Dear colleague,

One contrast curve of an absorbing resist film tells you how much slower, or faster, the film dissolves at the developed front than at its original surface. The absorption coefficient and the slope of the curve suffice, without a model of the development rate. The derivation and its premises follow, with an example for an EUV series of different absorber content.

## Premises and conventions

Depth $z$ is counted downward from the original resist surface, and the film has thickness $d$. $E$ is the exposure dose per area just inside that surface, uniform over a large open field. I assume the following.

1. **Absorption.** The dose at depth $z$ is $D(z)=E\,e^{-\alpha z}$. The coefficient $\alpha>0$ depends neither on depth nor on dose, and no wave returns from the substrate.
2. **Development.** The front moves straight down at a speed $R(D)$ set by the local dose alone. The function $R$ is positive and continuous, and it doesn't change during development.
3. **Timing.** Development starts at $z=0$ and stops after the same time $t_d$ for every dose.
4. **Before clearing.** The removed depth $Z(E)$ is smaller than $d$. Development is the sole cause of thickness loss, so $Z$ is the initial thickness minus the remaining thickness.

$R$ may rise with dose (positive tone) or fall with it (negative tone).

## Derivation

**Step 1: the time integral.** Premise 2 gives $dz/dt=R(E e^{-\alpha z})$. Since $R>0$, we may divide by it and integrate from the start of development to its end:

$$
t_d=\int_0^{Z(E)}\frac{dz}{R(E e^{-\alpha z})}.
$$

**Step 2: from depth to dose.** Substitute $D=Ee^{-\alpha z}$, so that $dz=-dD/(\alpha D)$. The upper limit becomes the dose at the final front,

$$
E_b=E\,e^{-\alpha Z(E)},
$$

and the minus sign exchanges the limits:

$$
\alpha t_d=\int_{E_b}^{E}\frac{dD}{D\,R(D)}.
$$

The exposure dose now appears in the limits alone.

**Step 3: the slope exists.** Choose a fixed reference dose $D_0$ and define $\Phi(D)=\int_{D_0}^{D}dD'/[D'R(D')]$. Step 2 then reads $\Phi(E_b)=\Phi(E)-\alpha t_d$. Because $R$ is continuous and positive, $\Phi$ has the continuous, positive derivative $1/[D\,R(D)]$. Its inverse is therefore differentiable, and so are $E_b$ and $Z=\alpha^{-1}\ln(E/E_b)$ as functions of $E$. No derivative of $R$ is needed.

**Step 4: differentiate at fixed time.** The left side of step 2 doesn't depend on $E$. Since $d\Phi/d\ln D=1/R(D)$, differentiation with respect to $\ln E$ gives

$$
0=\frac{1}{R(E)}-\frac{1}{R(E_b)}\,\frac{d\ln E_b}{d\ln E}.
$$

From $\ln E_b=\ln E-\alpha Z$ we have $d\ln E_b/d\ln E=1-\alpha\,dZ/d\ln E$. Multiplying by $R(E_b)$ yields the result:

$$
\boxed{\;\rho(E)\equiv\frac{R\!\left(E e^{-\alpha Z(E)}\right)}{R(E)}=1-\alpha\,\frac{dZ}{d\ln E}\;}
$$

## Why it works

Raise the dose by a factor $e^{\varepsilon}$ with small $\varepsilon$. The new profile is $E e^{-\alpha(z-\varepsilon/\alpha)}$, which is the old profile moved down by $\varepsilon/\alpha$. To the developer, this is the old film with an extra slab of thickness $\varepsilon/\alpha$ on top.

To first order, crossing the slab takes a time $\varepsilon/[\alpha R(E)]$. That time is missing at the end, where the front moves at $R(E_b)$. The net change in removed depth is

$$
\delta Z=\frac{\varepsilon}{\alpha}-\frac{\varepsilon}{\alpha}\,\frac{R(E_b)}{R(E)},
$$

which is the boxed relation again. The slope of the contrast curve compares a gain at the top with a loss at the front.

## What you can do with it

**Dose calibration.** A constant factor between the dose set on the tool and $E$ drops out of $d\ln E$. Since $\alpha$ is constant, the boxed result also reads $\rho=1-d(\alpha Z)/d\ln E$, so relative doses and the product $\alpha Z$ suffice. If you plot against $\log_{10}E$, divide your slope by $\ln 10$.

**A test of the premises.** Since $R(E_b)>0$, the slope must obey $dZ/d\ln E<1/\alpha$. Define the contrast $\gamma$ as minus the slope of the remaining thickness fraction $1-Z/d$ against $\log_{10}E$. Then

$$
\gamma=\frac{\ln 10}{\alpha d}\,\bigl[1-\rho(E)\bigr]<\frac{\ln 10}{\alpha d}.
$$

A measured $\gamma$ that exceeds this bound by more than the errors of $\gamma$ and $\alpha d$ allow contradicts at least one premise.

**A mean rate exponent.** If $R$ is also continuously differentiable, $\ln R(E)-\ln R(E_b)$ is the integral of $d\ln R/d\ln D$ over a logarithmic dose interval of length $\alpha Z$. The average exponent over that interval is thus

$$
\bar n=-\frac{\ln\rho(E)}{\alpha Z(E)}.
$$

**Clearing.** Once the film has cleared, $Z$ stays at $d$ and $t_d$ is no longer the time needed to reach $Z$. Step 1 then fails, so take slopes from the part of the curve with resist left.

**An absorber series.** Suppose the rate is a function $f$ of the absorbed energy per volume, $w=\alpha D$. Within one film $\alpha$ is fixed, so $R(D)=f(\alpha D)$ is still a function of local dose and the result applies. The slope must be taken within one film, because step 4 holds $\alpha$ constant.

## Numerical illustration: three EUV model resists

Consider three model films, A, B and C, with increasing absorber content. Their assumed absorption coefficients are 5, 10 and 20 µm⁻¹. Each film is 50 nm thick and is developed for 30 s. All three share the assumed rate law

$$
f(w)=R_m\,\frac{w^n}{w^n+w_h^n},
$$

with assumed parameters $R_m=$ 3 nm/s, $n=$ 5 and $w_h=$ 1500 J/cm³. The numbers below belong to this model.

Write $q=\alpha E/w_h$. Inserting $1/f=[1+q^{-n}e^{n\alpha z}]/R_m$ into step 1 and integrating gives

$$
\alpha R_m t_d=\alpha Z+\frac{q^{-n}}{n}\left(e^{n\alpha Z}-1\right).
$$

The right side grows steadily from zero with $Z$, so there is one solution for each dose. I choose $E=w_h/\alpha$ for each film. Then $q=1$, and all three surfaces dissolve at the same rate, $R_m/2$.

Now treat the model as an experiment. Compute the removed depths $Z_-$, $Z$ and $Z_+$ at the doses $Ee^{-\delta}$, $E$ and $Ee^{\delta}$, with $\delta=$ 0.02, and estimate the slope as $(Z_+-Z_-)/(2\delta)$.

| Film | $E$ (mJ/cm²) | $Z_-$ (nm) | $Z$ (nm) | $Z_+$ (nm) | slope (nm) |
|---|---|---|---|---|---|
| A | 30 | 33.094 | 34.718 | 36.362 | 81.7 |
| B | 15 | 26.970 | 28.177 | 29.398 | 60.7 |
| C | 7.50 | 19.933 | 20.706 | 21.485 | 38.8 |

All these depths are smaller than the film thickness, as premise 4 requires. For film A, the boxed result gives $\rho=1-\alpha\times\text{slope}=$ 0.592. The rate law itself gives, at $q=1$,

$$
\rho=\frac{f(w_h e^{-\alpha Z})}{f(w_h)}=\frac{2}{1+e^{n\alpha Z}}.
$$

The next table compares the two routes and adds the mean exponent from the curve.

| Film | $\rho$ from the curve | $\rho$ from the rate law | $\bar n$ from the curve |
|---|---|---|---|
| A | 0.592 | 0.591 | 3.02 |
| B | 0.393 | 0.393 | 3.31 |
| C | 0.224 | 0.224 | 3.61 |

The two ratios agree within 1 % for each film. The exponents fit the rate law too: its local exponent, $n/[1+(w/w_h)^n]$, is $n/2$ at the surface and rises toward $n$ as the dose falls with depth, and each $\bar n$ lies between these values.

With equal surface rates of 1.50 nm/s, the fronts of films A, B and C end at 0.887, 0.589 and 0.336 nm/s. In this model series, the more strongly absorbing film has the slower front at the end of development, and each film's own contrast curve reveals it.

The ratios $\rho$ from the three contrast curves are compared below with the rate law's prediction for a continuous range of $\alpha$. The dose is $E=w_h/\alpha$ throughout, with $R_m=$ 3 nm/s, $n=$ 5 and $t_d=$ 30 s held fixed. The three points lie on the curve, which falls steadily as the absorption grows.

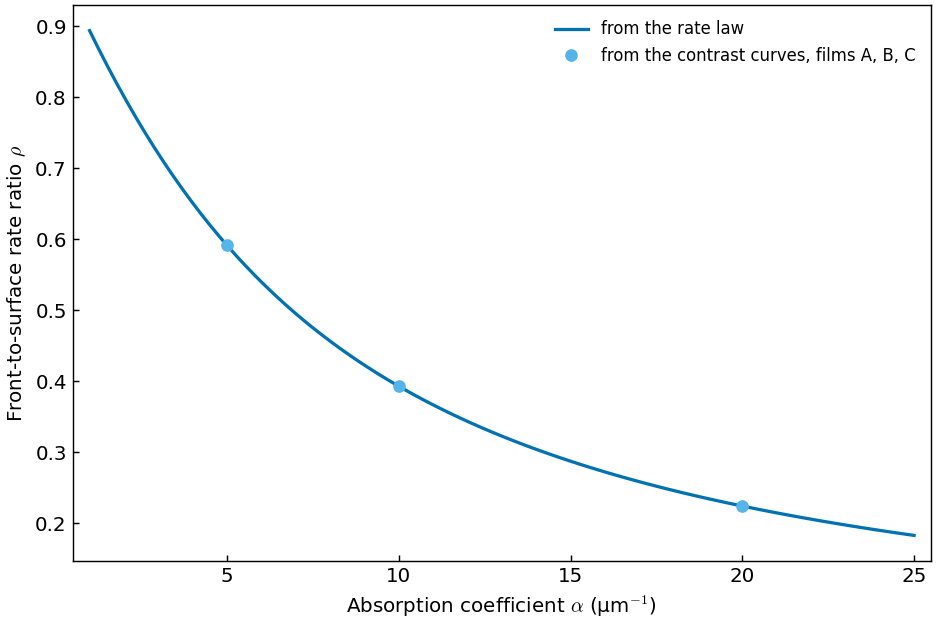

